# Ideal top contact on a finite layer: the misplaced end wall

## Statement

A uniform, isotropic, ohmic layer of resistivity $\rho$ and width $W$ fills $-t<y<0$ for all $x$. A contact of zero resistivity covers the full width of the top face over $0<x<d$ and is held at $V=0$. All other faces are insulating. A steady current $I$ arrives from $x\to-\infty$, and none leaves at $x\to+\infty$. The potential obeys Laplace's equation in $x$ and $y$ and is finite at the contact edges.

The residual resistance $R$ is the part left after subtracting the layer's resistance up to the leading edge:

$$V\to I\left(\frac{\rho|x|}{Wt}+R\right),\qquad x\to-\infty. \tag{1}$$

With $q=e^{-\pi d/t}$, the correct result is

$$R=\frac{\rho}{\pi W}\ln\frac{4}{1-q}. \tag{2}$$

For $d\gg t$ it tends to $(\ln 4/\pi)\,\rho/W$, or 0.441 $\rho/W$. An insulating wall placed at the far edge $x=d$ gives a **wrong** result, with $(1-q)^2$ in place of $1-q$.

## Half-plane solution

Both calculations map the layer conformally from $z=x+iy$ onto the upper half of an $s$ plane. The contact becomes a real segment $p_1<s<p_2$, and the feed goes to infinity. The potential is then

$$V=V_0\,\mathrm{Re}\,\mathrm{arcosh}\,u,\qquad u=\frac{2s-p_1-p_2}{p_2-p_1},\qquad V_0=\frac{I\rho}{\pi W}. \tag{3}$$

It vanishes on the segment. The stream function $\psi=\mathrm{Im}\,\mathrm{arcosh}\,u$ equals $0$ on the real axis to the right of the segment and $\pi$ to the left, so these parts are insulating. The current passing between two points is $I\,\Delta\psi/\pi$, which makes the total $I$.

At large $|s|$, $V\to V_0\ln[4|s|/(p_2-p_1)]$. If the map satisfies $|s|\to e^{-\pi x/t}$ in the feed, comparison with (1) gives

$$R=\frac{\rho}{\pi W}\ln\frac{4}{p_2-p_1}. \tag{4}$$

## The wrong attempt

**Step 1.** No net current crosses the plane $x=d$. Hence the layer beyond it is current-free and can be replaced by an insulating wall, with $\partial V/\partial x=0$ at $x=d$.

**Step 2.** The remaining half-strip $x<d$ is mapped onto the upper half-plane by $s=e^{-\pi z/t}+q^2e^{\pi z/t}$.

**Step 3.** The contact edges $z=d$ and $z=0$ go to $p_1=2q$ and $p_2=1+q^2$, so $p_2-p_1=(1-q)^2$.

**Step 4.** Equation (4) gives

$$R_{\rm wall}=\frac{\rho}{\pi W}\ln\frac{4}{(1-q)^2}\qquad\text{(wrong for this layer)}. \tag{5}$$

## The symptom

The long-contact limit does not expose the slip, since (2) and (5) agree as $q\to0$. The short-contact limit does. For $d\ll t$, $1-q\to\pi d/t$ and

$$R_{\rm wall}\to\frac{2\rho}{\pi W}\ln\frac{2t}{\pi d}.$$

At distances $d\ll r\ll t$, however, current converges on a narrow contact through half-cylindrical shells of area $\pi rW$. Adding their resistances $\rho\,dr/(\pi rW)$ gives the leading term $(\rho/\pi W)\ln(t/d)$. The attempt has twice this coefficient, which belongs to quarter-cylindrical shells.

The attempt also contradicts itself. A current-free region touching the contact edge would be at $V=0$ throughout. Yet at the foot of the wall, $z=d-it$ or $s=-2q$, equation (3) gives

$$V_{\rm foot}=2V_0\ln\frac{1+\sqrt q}{1-\sqrt q}>0,$$

so the potential would jump across the plane $x=d$.

## The faulty line

Step 1 is at fault. Current conservation requires

$$\int_{-t}^{0}\left.\frac{\partial V}{\partial x}\right|_{x=d}dy=0,$$

and this does not make the integrand vanish. Current can pass under the far edge at depth and return nearer the top. Steps 2 to 4 correctly solve a different problem, that of a layer cut off at $x=d$.

## The mended derivation

Keep the whole strip and map it by $s=e^{-\pi z/t}$. The end $x\to+\infty$ goes to $s=0$, an ordinary point of the insulating boundary, so no current leaves there. The contact edges go to $p_1=q$ and $p_2=1$. Inserting $p_2-p_1=1-q$ in (4) proves (2). For $d\ll t$,

$$R\to\frac{\rho}{\pi W}\ln\frac{4t}{\pi d},$$

in agreement with the shell argument.

The same solution gives the current that the wall blocked. On $x=d$, put $\sigma=\sin(-\pi y/2t)$. The identity $2\cos\psi=|u+1|-|u-1|$ becomes

$$\cos\psi=\frac{2q\sigma-\sqrt{(1-q)^2+4q\sigma^2}}{1-q}.$$

This equals $-1$ at both faces and has a single maximum, $-\sqrt{1-q}$, at $\sigma=\sqrt{1-q}/2$. Thus $\psi$ dips from $\pi$ to $\pi-\arcsin\sqrt q$ and rises again. The fraction of $I$ that crosses the plane and returns is

$$f=\frac{\arcsin\sqrt q}{\pi},$$

which tends to $1/2$ for a short contact.

## Size of the error

Subtracting (2) from (5) shows that the wall overestimates the resistance by

$$\Delta R=-\frac{\rho}{\pi W}\ln(1-q).$$

The ratio $\Delta R/R$ falls monotonically from 1 to 0 as $d/t$ grows.

Take a doped 4H-SiC layer with $t$ = 1 µm and $W$ = 100 µm, modelled as isotropic with an assumed resistivity of 0.02 Ω cm. The resistances below are those of this model, whose long-contact limit is 0.883 Ω. The last two columns depend on $d/t$ alone.

| $d$ (µm) | $R$ (Ω) | $R_{\rm wall}$, wrong (Ω) | $\Delta R/R$ (%) | $f$ (%) |
|---|---|---|---|---|
| 0.1 | 1.717 | 2.552 | 48.6 | 32.6 |
| 0.25 | 1.270 | 1.658 | 30.5 | 23.6 |
| 1 | 0.911 | 0.939 | 3.09 | 6.67 |
| 2 | 0.884 | 0.885 | 0.135 | 1.38 |

The relative error is below a tolerance $\varepsilon$, with $0<\varepsilon<1$, when

$$d>-\frac{t}{\pi}\ln\left(1-4^{-\varepsilon/(1-\varepsilon)}\right).$$

For $\varepsilon$ = 0.01, the contact on this layer must be longer than 1.36 µm.

Subtracting (2) from (5) gave the error $\Delta R$, which appears as the gap between $R_{\rm wall}$ and $R$ when both are plotted against $d$ for $t$ = 1 µm, $W$ = 100 µm and $\rho$ = 0.02 Ω cm. For $d\ll t$ both curves are straight on the logarithmic axis, and the wrong one is twice as steep. For long contacts they merge at 0.883 Ω, and beyond the marked length of 1.36 µm they differ by less than 1 %.

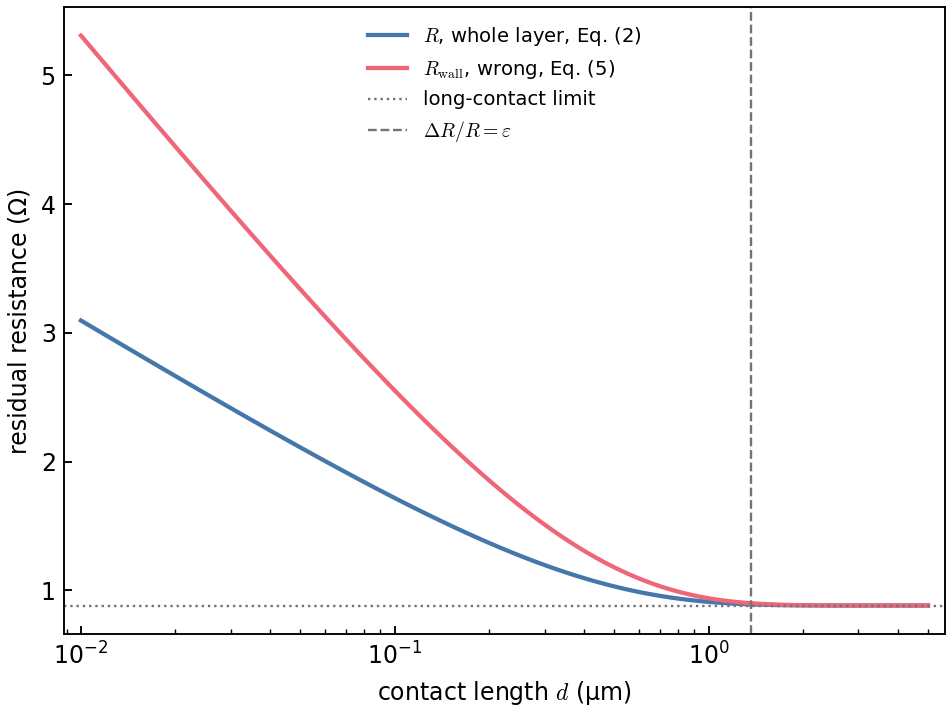

